# Why is the preferential loss of arsenic a one-time loss, and how large is it?

## Question

I am modelling a GaAs etch in which the gas is switched from Cl₂ to CH₄/H₂, and I assume that the second plasma removes As more readily than Ga. I describe the surface as a well-mixed layer of $N$ atoms per area with As fraction $\theta$, on a bulk with As fraction $x=1/2$. The removal fluxes are $k_A\theta$ for As and $k_B(1-\theta)$ for Ga.

The layer is supposed to approach its steady composition $\theta_{ss}$ at the rate $[xk_B+(1-x)k_A]/N$, with a total excess As loss of $N(x-\theta_{ss})$. Why is $k_A$ weighted by $1-x$ rather than by $x$? And why do I get more than $N(x-\theta_{ss})$ when I integrate the As flux above its final plateau? What is the smallest model that shows all this in closed form?

## Answer

One surface site with two states is enough. I solve it first and then compare it with the layer. Throughout, A is As, B is Ga, and the bulk fraction $0<x<1$ of A is kept general.

### One site, two states

Take a single column of atoms with these premises:

1. The top atom is the one exposed. It is removed at random, with probability per unit time $w_A>0$ if it is A and $w_B>0$ if it is B.
2. Each removal uncovers a new atom, which is A with probability $x$ and B with probability $1-x$, independently of all earlier events. This random refill takes the place of the crystal's lattice order.
3. The rates jump to their CH₄/H₂ values at $t=0$ and then stay constant.

Four kinds of event can occur:

| Atom removed | Atom uncovered | Rate | State of the site |
|---|---|---|---|
| A | A | $xw_A$ | unchanged |
| A | B | $(1-x)w_A$ | A → B |
| B | A | $xw_B$ | B → A |
| B | B | $(1-x)w_B$ | unchanged |

This explains the crossed weights. Removing an A changes the surface when the atom beneath it is a B, which has probability $1-x$. Replacing A by A advances the etch and leaves the composition as it was.

Let $p(t)$ be the probability that A is on top. The two events that change the state give

$$\frac{d}{dt}\begin{pmatrix}p\\1-p\end{pmatrix}=M\begin{pmatrix}p\\1-p\end{pmatrix},\qquad M=\begin{pmatrix}-(1-x)w_A&xw_B\\(1-x)w_A&-xw_B\end{pmatrix}.$$

Multiplying out shows that $M^2=-\lambda M$, where

$$\lambda=xw_B+(1-x)w_A .$$

The exponential series therefore sums to $e^{Mt}=\mathbb{1}+M(1-e^{-\lambda t})/\lambda$. Starting from $p(0)=p_0$,

$$p(t)=p_{ss}+(p_0-p_{ss})e^{-\lambda t},\qquad p_{ss}=\frac{xw_B}{\lambda}.\tag{1}$$

In the steady state A leaves at the mean rate $w_Ap_{ss}=xw_Aw_B/\lambda$ and B at $w_B(1-p_{ss})=(1-x)w_Aw_B/\lambda$. Their ratio is the bulk ratio $x:(1-x)$, so the preference has been cancelled by the change in surface composition.

### Counting the excess

Let $m$ be the number of atoms removed up to time $t$, and $m_A$ the number of A atoms among them. Define the **excess loss** as the mean amount of A removed beyond its bulk share of everything removed:

$$\varepsilon(t)=\langle m_A\rangle-x\langle m\rangle .$$

The mean counts grow at the rates $w_Ap$ and $w_Ap+w_B(1-p)$. Hence

$$\frac{d\varepsilon}{dt}=(1-x)w_Ap-xw_B(1-p)=-\frac{dp}{dt}.$$

With $\varepsilon(0)=0$ and (1),

$$\varepsilon(t)=p_0-p(t)=(p_0-p_{ss})\left(1-e^{-\lambda t}\right).\tag{2}$$

For a surface that starts at the bulk composition, $p_0=x$, the limit is

$$\varepsilon(\infty)=x-p_{ss}=\frac{x(1-x)(w_A-w_B)}{\lambda}.$$

The number of atoms removed grows without bound, while the excess stays below one atom per site.

The column also shows where the excess comes from. With $p_0=x$, each of its atoms is A with probability $x$, so stopping after a fixed *number of removals* gives zero mean excess. Stopping at a fixed *time* is different, because an A stays on top for a mean time $1/w_A$ and a B for $1/w_B$. Over a long run, the share of time with A on top is

$$\frac{x/w_A}{x/w_A+(1-x)/w_B}=p_{ss}.$$

For $w_A>w_B$ this is less than $x$. The atom left on top is biased towards B, and by (2) the removed atoms carry the complementary surplus of A.

### Comparison with the general layer

Now take a layer of uniform composition $\theta$ holding a fixed number $N$ of atoms per area. It loses the fluxes $\Gamma_A$ and $\Gamma_B$ to the gas. It is refilled with material of bulk composition at the total rate $\Gamma=\Gamma_A+\Gamma_B$, and it exchanges atoms in no other way. The balance of A is

$$N\frac{d\theta}{dt}=-\Gamma_A+x\Gamma .\tag{3}$$

The right side is minus the excess flux. Integrating from $\theta(0)=\theta_0$ gives the excess loss per area,

$$E(t)\equiv\int_0^t(\Gamma_A-x\Gamma)\,dt'=N\,[\theta_0-\theta(t)].\tag{4}$$

No removal law was used, so (4) holds for any dependence of the fluxes on composition and time.

Inserting your law, $\Gamma_A=k_A\theta$ and $\Gamma_B=k_B(1-\theta)$ with constant coefficients, turns (3) into

$$N\frac{d\theta}{dt}=xk_B-K\theta,\qquad K=xk_B+(1-x)k_A .$$

This is the one-site equation with $p=\theta$, $w_A=k_A/N$ and $w_B=k_B/N$. The layer thus behaves as the mean of $N$ columns per area, with $E=N\varepsilon$ and

$$\boxed{\lambda=\frac1\tau=\frac{xk_B+(1-x)k_A}{N},\qquad \theta_{ss}=\frac{xk_B}{K},\qquad E(\infty)=N(\theta_0-\theta_{ss}).}$$

The single exponential rests on the linear removal law, and the total rests on conservation of atoms. The total takes your form $N(x-\theta_{ss})$ when the layer starts at $\theta_0=x$.

### The area above the plateau

Your integral measures each flux against its own final value. From (1),

$$S_A=\int_0^\infty(\Gamma_A-\Gamma_{A,ss})\,dt=\frac{k_A(\theta_0-\theta_{ss})}{\lambda}=\frac{k_A}{K}E(\infty),$$

$$S_B=\int_0^\infty(\Gamma_B-\Gamma_{B,ss})\,dt=-\frac{k_B}{K}E(\infty).$$

Since $k_A-K=x(k_A-k_B)$, the area $S_A$ exceeds a positive $E(\infty)$ whenever $k_A>k_B$. The total flux is then also above its plateau during the transient, and it removes $S_A+S_B$ additional atoms per area. Subtracting their bulk share of A recovers the excess:

$$S_A-x(S_A+S_B)=\frac{(1-x)k_A+xk_B}{K}\,E(\infty)=E(\infty).$$

### Numbers for the switch from Cl₂ to CH₄/H₂

Set $x=1/2$. The following parameters are assumed, so the results describe the model and are not measured properties of GaAs:

- The layer holds $N$ = 10¹⁵ cm⁻².
- The Cl₂ step has equal coefficients for As and Ga and has reached its steady state, so $\theta_0=x$.
- In CH₄/H₂, $k_A$ = 8 × 10¹⁴ cm⁻² s⁻¹ and $k_B$ = 2 × 10¹⁴ cm⁻² s⁻¹.

The site rates are $w_A$ = 0.80 s⁻¹ and $w_B$ = 0.20 s⁻¹. They give $\lambda$ = 0.50 s⁻¹, $\tau$ = 2.0 s and $\theta_{ss}$ = 0.20. The transient runs as follows:

| Time | $\theta$ | As flux (cm⁻² s⁻¹) | Ga flux (cm⁻² s⁻¹) | $E$ (cm⁻²) |
|---|---|---|---|---|
| 0 | 0.500 | 4.00 × 10¹⁴ | 1.00 × 10¹⁴ | 0 |
| $\tau$ | 0.310 | 2.48 × 10¹⁴ | 1.38 × 10¹⁴ | 1.90 × 10¹⁴ |
| $2\tau$ | 0.241 | 1.92 × 10¹⁴ | 1.52 × 10¹⁴ | 2.59 × 10¹⁴ |
| $4\tau$ | 0.205 | 1.64 × 10¹⁴ | 1.59 × 10¹⁴ | 2.95 × 10¹⁴ |
| $\infty$ | 0.200 | 1.60 × 10¹⁴ | 1.60 × 10¹⁴ | 3.00 × 10¹⁴ |

The plateau areas are $S_A$ = 4.80 × 10¹⁴ cm⁻² and $S_B$ = −1.20 × 10¹⁴ cm⁻². Your integral is therefore 1.6 times the excess loss, while $(S_A-S_B)/2$ = 3.00 × 10¹⁴ cm⁻² equals $N(x-\theta_{ss})$.

The subtraction that turns $S_A$ into the excess loss can be seen in the plot of the fluxes after the switch, drawn for $\theta_0=x=1/2$, $k_A/k_B$ = 4.0 and $\tau$ = 2.0 s. Your integral is the whole area between the As flux and the plateau, whereas $E(\infty)$ is only the part between the As flux and the bulk share $x\Gamma$ of the total flux. The remaining strip, between $x\Gamma$ and the plateau, holds 1.80 × 10¹⁴ cm⁻² of As that leaves in bulk proportion with Ga because the etch is temporarily faster.

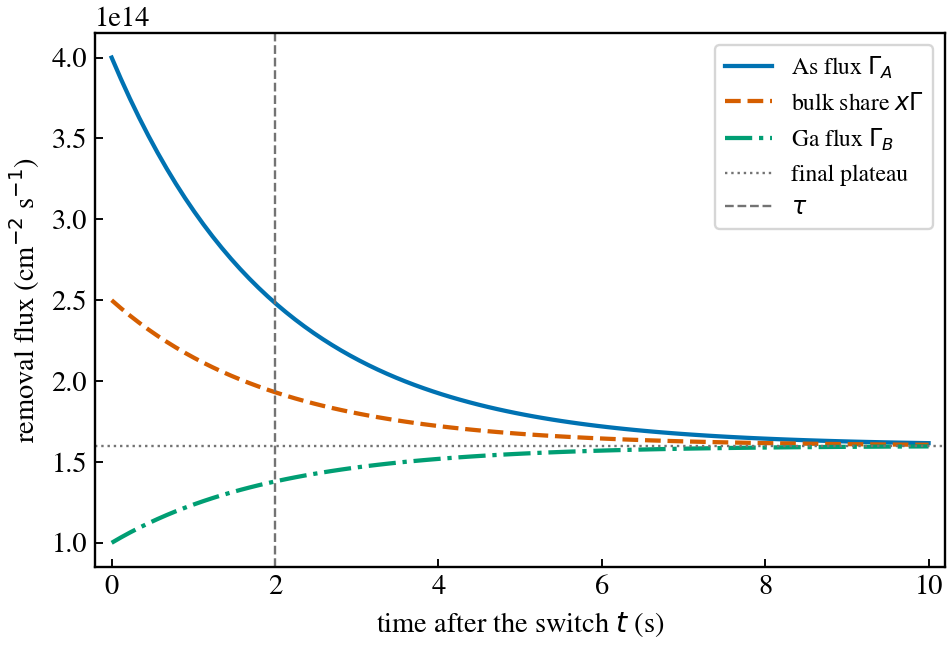

If the Cl₂ step is itself preferential, with an assumed ratio $r=k_A/k_B$ = 0.5, it leaves $\theta_0=x/[x+(1-x)r]$ = 0.667. The CH₄/H₂ transient has the same $\tau$ and $\theta_{ss}$ as before, but its excess loss becomes 4.67 × 10¹⁴ cm⁻².

In either case, (4) ties the excess to the change in the layer's composition. Prolonging the CH₄/H₂ step cannot raise it above $N(\theta_0-\theta_{ss})$. Switching back to Cl₂ until $\theta$ has returned to $\theta_0$ produces an equal and opposite excess, so the net excess over the complete cycle is zero.